# The long-wavelength exchange kernel and the plasmon dispersion

**Premises and conventions.** I take a three-dimensional, spin-unpolarised electron gas of density $n$ at zero temperature on a rigid neutralising background, and I work in Hartree atomic units. Then $n=k_F^3/3\pi^2$, $v_F=k_F$, $\omega_p^2=4\pi n$, and the Coulomb interaction is $v(\mathbf p)=4\pi/p^2$. I write $n_{\mathbf k}=\theta(k_F-k)$ and $\int_{\mathbf k}=\int d^3k/(2\pi)^3$. A weak perturbation varies as $e^{i\mathbf q\cdot\mathbf r-izt}$ with $\operatorname{Im}z>0$, and a real frequency means $z=\omega+i0$ with $\omega>0$.

The Kohn–Sham orbitals are plane waves. The ground-state exchange-correlation potential is a constant that drops out of energy differences, so the Kohn–Sham response is the free-electron function $\chi_0$. With $V$ the sum of the external and induced Hartree potentials, the kernel is defined by $\delta n=\chi_0(V+f_{xc}\,\delta n)$.

By the exact-exchange kernel $f_x$ I mean the term of $f_{xc}$ that is of first order in the interaction at fixed $n$. If $\delta n/V=\chi_0+\chi_1+\dots$ is the expansion in the interaction, comparison of the first-order terms gives

$$f_x=\frac{\chi_1}{\chi_0^2}.\tag{1}$$

## Problem 1. The first-order response

Express $\chi_0$ and $\chi_1$ as integrals over the occupations.

**Solution.** Time-dependent Hartree–Fock theory contains all terms of first order in the interaction, so I linearise its equation $i\partial_t\rho=[h,\rho]$ for the density matrix of one spin. Let $\rho_{\mathbf k}$ be the induced element $\langle\mathbf k+\mathbf q/2|\rho|\mathbf k-\mathbf q/2\rangle$, and define

$$\Delta_{\mathbf k}=n_{\mathbf k-\mathbf q/2}-n_{\mathbf k+\mathbf q/2},\qquad D_{\mathbf k}=z-\mathbf k\cdot\mathbf q .$$

With the Fock self-energy $\Sigma_{\mathbf p}=-\int_{\mathbf k'}v(\mathbf p-\mathbf k')\,n_{\mathbf k'}$, the linearised equation is

$$\left(D_{\mathbf k}-\Sigma_{\mathbf k+\mathbf q/2}+\Sigma_{\mathbf k-\mathbf q/2}\right)\rho_{\mathbf k}=\Delta_{\mathbf k}\left[V-\int_{\mathbf k'}v(\mathbf k-\mathbf k')\,\rho_{\mathbf k'}\right].$$

A shift of the integration variable gives $\Sigma_{\mathbf k+\mathbf q/2}-\Sigma_{\mathbf k-\mathbf q/2}=\int_{\mathbf k'}v(\mathbf k-\mathbf k')\Delta_{\mathbf k'}$, so

$$D_{\mathbf k}\rho_{\mathbf k}=\Delta_{\mathbf k}V+\int_{\mathbf k'}v(\mathbf k-\mathbf k')\left(\Delta_{\mathbf k'}\rho_{\mathbf k}-\Delta_{\mathbf k}\rho_{\mathbf k'}\right).$$

I insert the zeroth-order solution $\rho_{\mathbf k}=\Delta_{\mathbf k}V/D_{\mathbf k}$ on the right and form $\delta n=2\int_{\mathbf k}\rho_{\mathbf k}$, the 2 counting spin. The first-order term contains $2D_{\mathbf k}^{-1}(D_{\mathbf k}^{-1}-D_{\mathbf k'}^{-1})$, which becomes a square when I symmetrise in $\mathbf k$ and $\mathbf k'$:

$$\chi_0=2\int_{\mathbf k}\frac{\Delta_{\mathbf k}}{D_{\mathbf k}},\qquad \chi_1=\int_{\mathbf k}\int_{\mathbf k'}v(\mathbf k-\mathbf k')\,\Delta_{\mathbf k}\Delta_{\mathbf k'}\left(\frac1{D_{\mathbf k}}-\frac1{D_{\mathbf k'}}\right)^2.\tag{2}$$

Since $D_{\mathbf k'}-D_{\mathbf k}=\mathbf q\cdot(\mathbf k-\mathbf k')$, the square cancels the Coulomb singularity:

$$v(\mathbf k-\mathbf k')\left|\frac1{D_{\mathbf k}}-\frac1{D_{\mathbf k'}}\right|^2\le\frac{4\pi q^2}{|D_{\mathbf k}D_{\mathbf k'}|^2}.\tag{3}$$

## Problem 2. Reduction to the Fermi surface

Take $q/k_F\to0$ at fixed $s=z/(qv_F)$ and reduce (2) to integrals over direction cosines.

**Solution.** Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. To leading order $\Delta_{\mathbf k}=q\mu\,\delta(k-k_F)$ and $D_{\mathbf k}=qk_F(s-\mu)$. Each $\int_{\mathbf k}\Delta_{\mathbf k}$ therefore becomes $(qk_F^2/4\pi^2)\int_{-1}^1\mu\,d\mu$, acting on an azimuthal average. For $\chi_0$ I get

$$\chi_0=\frac{k_F}{2\pi^2}\int_{-1}^1\frac{\mu\,d\mu}{s-\mu}=\frac{k_F}{2\pi^2}(sL-2),\qquad L=\ln\frac{s+1}{s-1},\tag{4}$$

with the cut of $L$ on $-1\le s\le1$.

For $\chi_1$ I need $v$ between two points of the Fermi sphere with relative azimuth $\varphi$. There $|\mathbf k-\mathbf k'|^2=2k_F^2(a-b\cos\varphi)$, where $a=1-\mu\mu'$ and $b=\sqrt{(1-\mu^2)(1-\mu'^2)}$. The average of $1/(a-b\cos\varphi)$ is $1/\sqrt{a^2-b^2}$, and $a^2-b^2=(\mu-\mu')^2$. Hence

$$\langle v\rangle_\varphi=\frac{2\pi}{k_F^2\,|\mu-\mu'|}.\tag{5}$$

The square in (2) equals $(\mu-\mu')^2/[q^2k_F^2(s-\mu)^2(s-\mu')^2]$. All powers of $q$ and $k_F$ cancel, leaving

$$\chi_1=\frac{J(s)}{8\pi^3},\qquad J(s)=\int_{-1}^1\!\int_{-1}^1\frac{\mu\mu'\,|\mu-\mu'|}{(s-\mu)^2(s-\mu')^2}\,d\mu\,d\mu'.\tag{6}$$

## Problem 3. The kernel and its two limits

Evaluate $J$ and find $f_x$ for $\omega\ll qv_F$ and for $\omega\gg qv_F$.

**Solution.** I write $|\mu-\mu'|$ as the integral of $dt$ over the interval between $\mu$ and $\mu'$. At fixed $t$ one cosine lies below $t$ and the other above, in either order, so the double integral factorises:

$$J=2\int_{-1}^1[A(t)-A(-1)]\,[A(1)-A(t)]\,dt,\qquad A(t)=\frac{s}{s-t}+\ln\frac{s-t}{s-1}.$$

Here $A$ is an antiderivative of $t/(s-t)^2$, with $A(1)=s/(s-1)$ and $A(-1)=s/(s+1)+L$. The substitution $u=s-t$ gives

$$\int_{-1}^1A\,dt=(2s+1)L-2,$$

$$\int_{-1}^1A^2\,dt=\frac{2s^2}{s^2-1}+(2s+1)L^2-2(s+1)L+4 .$$

In $J/2=[A(1)+A(-1)]\int A\,dt-\int A^2\,dt-2A(1)A(-1)$ the terms in $L^2$ cancel, and

$$J=\frac{4\left[(3s^3-2s)L-6s^2+2\right]}{s^2-1}.$$

With (1), (4) and (6), the long-wavelength kernel for $s\ne\pm1$ is

$$f_x=-\frac{\pi}{k_F^2}\,\Phi(s),\qquad \Phi(s)=\frac{2\left[6s^2-2-(3s^3-2s)L\right]}{(s^2-1)(sL-2)^2}.\tag{7}$$

As $s\to0$ from the upper half-plane, $L\to-i\pi$ and $sL\to0$, so $\Phi\to1$.

For large $s$ I use $L=2/s+2/(3s^3)+2/(5s^5)+\dots$ The square bracket in (7) then starts with $2/(15s^2)$, and $sL-2$ starts with $2/(3s^2)$, so $\Phi\to3/5$. For $q\ll k_F$ I have found

$$f_x\to-\frac{\pi}{k_F^2}\quad(\omega\ll qv_F),\qquad f_x\to-\frac{3\pi}{5k_F^2}\quad(\omega\gg qv_F).\tag{8}$$

The limits $q\to0$ and $\omega\to0$ thus do not commute. To check the static value I differentiate Dirac's exchange energy per volume, $e_x=-k_F^4/4\pi^3$, using $k_F=(3\pi^2n)^{1/3}$. The result $d^2e_x/dn^2=-\pi/k_F^2$ agrees with (8), as the compressibility sum rule requires.

The kernel passes smoothly from one limit to the other along the imaginary frequency axis, $s=iu$, which avoids the singular points $s=\pm1$. There I plot $\Phi$ from (7), which holds for $q\ll k_F$ and is the same function at every density. It falls monotonically from 1 to $3/5$, with the crossover near $|z|=qv_F$.

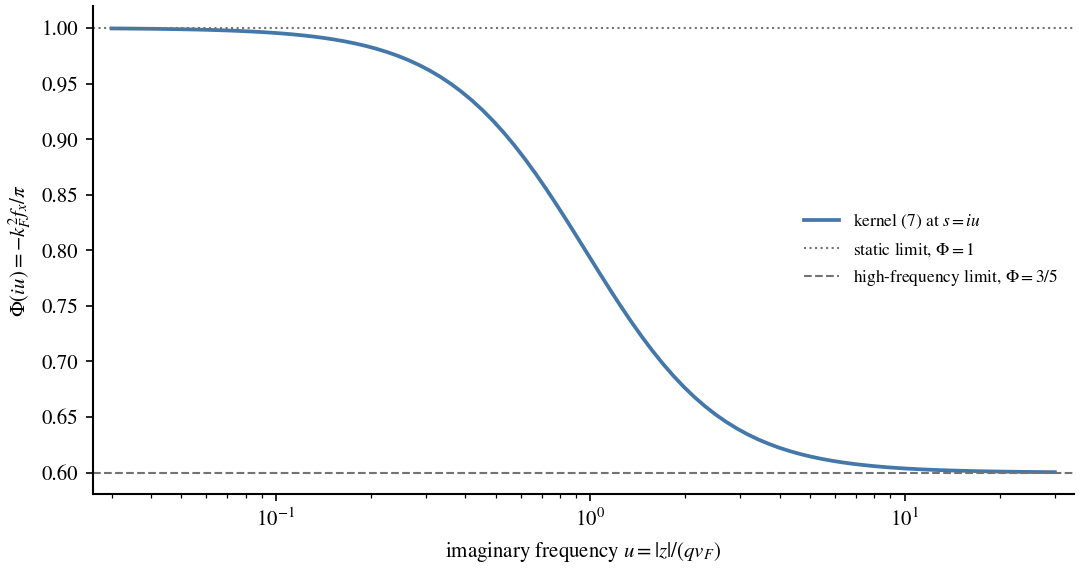

## Problem 4. The plasmon

Find the plasmon frequency through order $q^2$ with $f_{xc}$ replaced by $f_x$.

**Solution.** With $V=V_{\rm ext}+4\pi\,\delta n/q^2$, the density can oscillate without an external potential if

$$\frac1{\chi_0}=\frac{4\pi}{q^2}+f_x .\tag{9}$$

I now need $q\to0$ at fixed $\omega$ instead of fixed $s$, so I return to (2). Because $\Delta_{\mathbf k}$ is odd in $\mathbf k$,

$$\chi_0=2\int_{\mathbf k}\frac{\Delta_{\mathbf k}\,\mathbf k\cdot\mathbf q}{z^2-(\mathbf k\cdot\mathbf q)^2}.\tag{10}$$

Shifting each Fermi sphere to the origin gives the moments

$$2\int_{\mathbf k}\Delta_{\mathbf k}\,\mathbf k\cdot\mathbf q=nq^2,\qquad 2\int_{\mathbf k}\Delta_{\mathbf k}(\mathbf k\cdot\mathbf q)^3=nq^4\left(\frac35k_F^2+\frac{q^2}4\right).$$

I expand (10) in $(\mathbf k\cdot\mathbf q/\omega)^2$ and invert:

$$\frac{nq^2}{\chi_0}=\omega^2-\frac35k_F^2q^2+O(q^4).$$

In $\chi_1$ the square tends to $q^2k_F^2(\mu-\mu')^2/\omega^4$. With (5), the leading term is

$$\chi_1=\frac{q^4k_F^4}{8\pi^3\omega^4}\int_{-1}^1\!\int_{-1}^1\mu\mu'|\mu-\mu'|\,d\mu\,d\mu'=-\frac{q^4k_F^4}{15\pi^3\omega^4},$$

since the double integral is $-8/15$. Division by $\chi_0^2\to n^2q^4/\omega^4$ gives $f_x\to-3\pi/(5k_F^2)$ at every fixed $\omega>0$, the second value in (8).

I multiply (9) by $nq^2$ and use $nf_x=-k_F/5\pi$. Through order $q^2$,

$$\boxed{\;\omega^2=\omega_p^2+\frac35v_F^2q^2\left[1-\frac1{3\pi k_F}\right]\;}\tag{11}$$

The premises are a kernel of first order in the interaction, $q\ll k_F$ and $qv_F\ll\omega_p$.

Exchange leaves the frequency at $q=0$ unchanged. With the density parameter $r_s$ defined by $k_F=(9\pi/4)^{1/3}/r_s$, the relative correction to the $q^2$ coefficient is

$$-\frac1{3\pi k_F}=-0.0553\,r_s .$$

## Problem 5. Damping

Show that $f_x$ is real above the particle-hole continuum and that the long-wavelength plasmon is undamped.

**Solution.** $\Delta_{\mathbf k}$ vanishes unless one of the momenta $\mathbf k\pm\mathbf q/2$ lies in the Fermi sphere. On its support, therefore,

$$|\mathbf k\cdot\mathbf q|\le\omega_+=qk_F+\frac{q^2}2 .$$

For $q<2k_F$ the continuum is the interval $0<\omega\le\omega_+$. Above it $D_{\mathbf k}\ge\omega-\omega_+>0$. By (3), both integrands in (2) are then bounded and real at $z=\omega$, so $\chi_0$ and $\chi_1$ are real. Moreover $\Delta_{\mathbf k}\,\mathbf k\cdot\mathbf q\ge0$, so (10) gives $\chi_0>0$. The quotient (1) is finite, and

$$\operatorname{Im}f_x(q,\omega)=0\qquad(\omega>\omega_+).$$

To locate the mode I write (9) as $G(z)=0$, with $G=nq^2(1/\chi_0-f_x)-\omega_p^2$. In a small disc centred on $\omega_p$, $G$ is analytic for sufficiently small $q$, and by the expansions of Problem 4 it tends uniformly to $z^2-\omega_p^2$. By Rouché's theorem it has a single zero in the disc. Since $G(z^*)=G(z)^*$, that zero equals its own conjugate and is real. With the kernel $f_x$, the long-wavelength plasmon has no damping.

## Problem 6. A model of the Al bulk plasmon

Represent the conduction electrons of bulk Al by a uniform gas with an assumed $r_s=2.1$, so that all numbers below belong to this model. Find the plasmon energy and its dispersion with and without exchange, and compare the energies with the continuum edge.

**Solution.** The assumed density gives $k_F=$ 1.73 Å⁻¹, a Fermi energy $E_F=$ 11.4 eV and $\hbar\omega_p=$ 15.5 eV. I take the square root of (11) through order $q^2$ and restore ordinary units:

$$\hbar\omega=\hbar\omega_p+\alpha\,\frac{\hbar^2q^2}{m},\qquad \alpha=\alpha_0\left(1-0.0553\,r_s\right),\qquad \alpha_0=\frac35\,\frac{E_F}{\hbar\omega_p}.$$

Without a kernel, which is the random-phase approximation (RPA), the coefficient is $\alpha_0=0.440$. Exchange lowers it by 11.6 % to $\alpha=0.389$. The quadratic law gives these shifts $\hbar(\omega-\omega_p)$:

| $q$ (Å⁻¹) | $qv_F/\omega_p$ | RPA shift (meV) | Shift with exchange (meV) | Edge $\hbar\omega_+$ (eV) |
|---|---|---|---|---|
| 0.1 | 0.0850 | 33.5 | 29.7 | 1.35 |
| 0.2 | 0.170 | 134 | 119 | 2.78 |
| 0.3 | 0.255 | 302 | 267 | 4.29 |

To see which limit in (8) applies, I evaluate (7) at the largest listed wave number, where $s=\omega_p/(qv_F)=3.92$. I find $\Phi=0.574$, closer to $3/5$ than to 1. Inserting the static kernel in (9) would multiply the exchange correction by $5/3$ and give $\alpha=0.355$.

At each listed $q$ the continuum edge lies below $\hbar\omega_p$, and hence below the plasmon energy, so $\chi_0$ and $f_x$ are real there. At $q=$ 0.3 Å⁻¹ exchange lowers the model's plasmon energy by 35.1 meV and adds no imaginary term to its dispersion relation.